# Linear segregation at a moving boundary: gold entering copper

I want to know what the steady penetration length owes to the assumption that the boundary takes up gold in proportion to the gold in the crystal beside it.

## Where the assumption enters

A flat boundary of width $\delta$ moves at constant speed $V$ into pure copper. I measure $x$ in the frame of the boundary, positive ahead of it, and $y$ as depth below the surface that supplies gold. $X$ is the gold fraction of lattice sites and $\theta$ that of boundary sites. My premises are:

- equal site densities in boundary and crystal;
- a constant interdiffusion coefficient $D_b$ in the boundary, and a constant $D$ in the lattice;
- no lattice diffusion along $y$;
- local equilibrium between the boundary and the crystal on both sides;
- a deep film, with $\theta\to0$ as $y\to\infty$.

In the steady state the lattice obeys $D X_{xx}+V X_x=0$, so $X=A+Be^{-Vx/D}$ on each side.

Ahead, $X\to0$ requires $A=0$. The flux in the moving frame is then $-DX_x-VX=0$, so the zone ahead takes no net gold from the boundary. Behind, a bounded solution requires $B=0$. The crystal left there is uniform in $x$ and carries gold away at the rate $VX$ per unit area, in units of the site density. The boundary balance is therefore

$$\delta D_b\,\frac{d^2\theta}{dy^2}=V X .$$

Nothing so far relates $\theta$ to $X$. Here the assumption comes in: with $\theta=sX$ and constant $s$,

$$X=X_0e^{-y/L},\qquad L=\sqrt{\frac{s\,\delta D_b}{V}},$$

where $X_0$ is the lattice fraction at $y=0$.

## Dropping it

Boundary sites are finite in number, and gold and copper compete for them. I replace proportionality by the McLean isotherm with constant $s$:

$$\frac{\theta}{1-\theta}=s\,\frac{X}{1-X}
\quad\Longrightarrow\quad
X=\frac{\theta}{s\,[1-(1-1/s)\,\theta]} .$$

Let $\theta_0$ be the boundary fraction at the surface, $u=\theta/\theta_0$ and $\eta=y/L$, with the same $L$ as before. The balance becomes

$$u''=\frac{u}{1-\varepsilon u},\qquad
\varepsilon=\left(1-\frac1s\right)\theta_0=\frac{(s-1)X_0}{1+(s-1)X_0},$$

with $u(0)=1$ and $u(\infty)=0$. One number, $\varepsilon$, measures the departure from proportionality. It vanishes for $s=1$, when the boundary has no preference.

To first order I write $u=e^{-\eta}+\varepsilon u_1$. Then

$$u_1''-u_1=e^{-2\eta},\qquad u_1(0)=u_1(\infty)=0,$$

which gives $u_1=\tfrac13\left(e^{-2\eta}-e^{-\eta}\right)$.

The crystal records $X$, so I convert back with $X/X_0=u(1-\varepsilon)/(1-\varepsilon u)$:

$$\frac{X}{X_0}=e^{-\eta}\left[1-\frac{4\varepsilon}{3}\left(1-e^{-\eta}\right)\right]+O(\varepsilon^2).$$

One quarter of the correction comes from the changed boundary profile and three quarters from the conversion to lattice fraction.

The depth $y_e$ at which $X=X_0/e$ follows by setting $\eta=1$ inside the correction:

$$y_e=L\left[1-\frac{4\varepsilon}{3}\left(1-\frac1e\right)\right]+O(\varepsilon^2).$$

For $s>1$ the profile reaches this level at a smaller depth; for $s<1$ the sign reverses.

## What happens to $L$ itself

Multiplying the equation for $u$ by $u'$ and integrating from the deep end, where $u$ and $u'$ vanish, gives

$$u'^2=2G(u),\qquad G(u)=\frac{-\varepsilon u-\ln(1-\varepsilon u)}{\varepsilon^2}.$$

As $u\to0$, $2G/u^2\to1$, hence $-u'/u\to1$. The deep tail keeps the decay length $L$ without any expansion in $\varepsilon$. Nearer the surface, the local length of the lattice profile is

$$-\frac{X}{dX/dy}=L\left[1-\frac{4\varepsilon}{3}e^{-y/L}\right]+O(\varepsilon^2).$$

So if I read $L$ from the surface slope, I get too small a value when $s>1$. The tail gives the right one.

## Size in a gold–copper model

I take a model copper film fed with gold, and all five inputs are assumed: $s=4$, $X_0=0.05$, $\delta=0.5$ nm, $D_b=10^{-15}$ m²/s and $V=0.1$ nm/s. They give $L=141$ nm and $\varepsilon=0.130$.

To check the first-order depth I also integrate the full equation:

$$\frac{y_e}{L}=\int_{u_e}^{1}\frac{du}{\sqrt{2G(u)}},\qquad u_e=\frac{1}{e(1-\varepsilon)+\varepsilon}.$$

| Treatment | $y_e$ (nm) | Reduction from $L$ (%) |
|---|---:|---:|
| Proportional segregation | 141 | 0 |
| First correction | 126 | 11.0 |
| Full isotherm | 125 | 11.3 |

The first-order reduction of the local length at the surface is 17.4 %. These percentages depend on $s$ and $X_0$ alone; $\delta$, $D_b$ and $V$ set the scale $L$. They belong to the model film with its assumed inputs.

The depth $y_e$ is plotted against the surface fraction $X_0$, with $s=4$ and $L=141$ nm held fixed. Proportional segregation gives the same depth at every $X_0$, while both other treatments start close to it and fall as $X_0$ grows. The full isotherm drops below the first correction, and the gap between them widens towards high $X_0$.

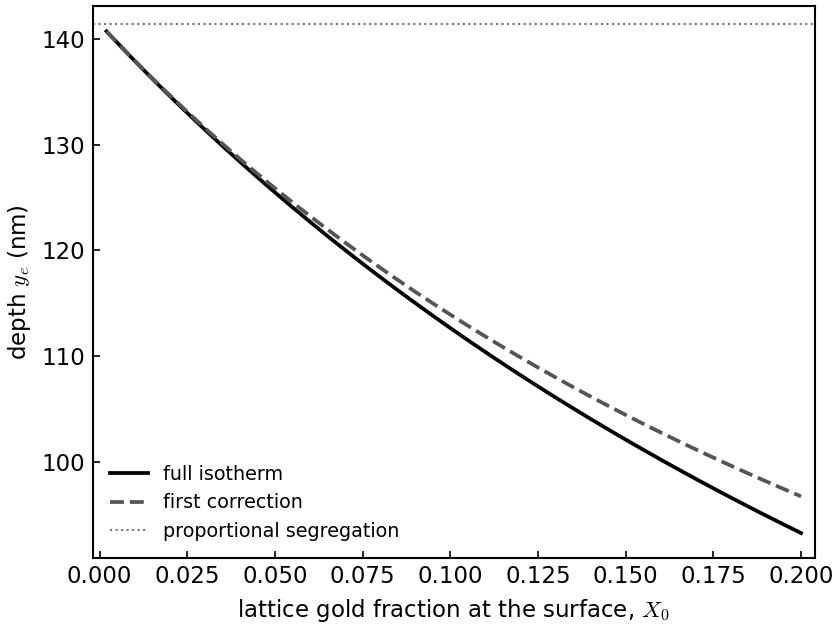

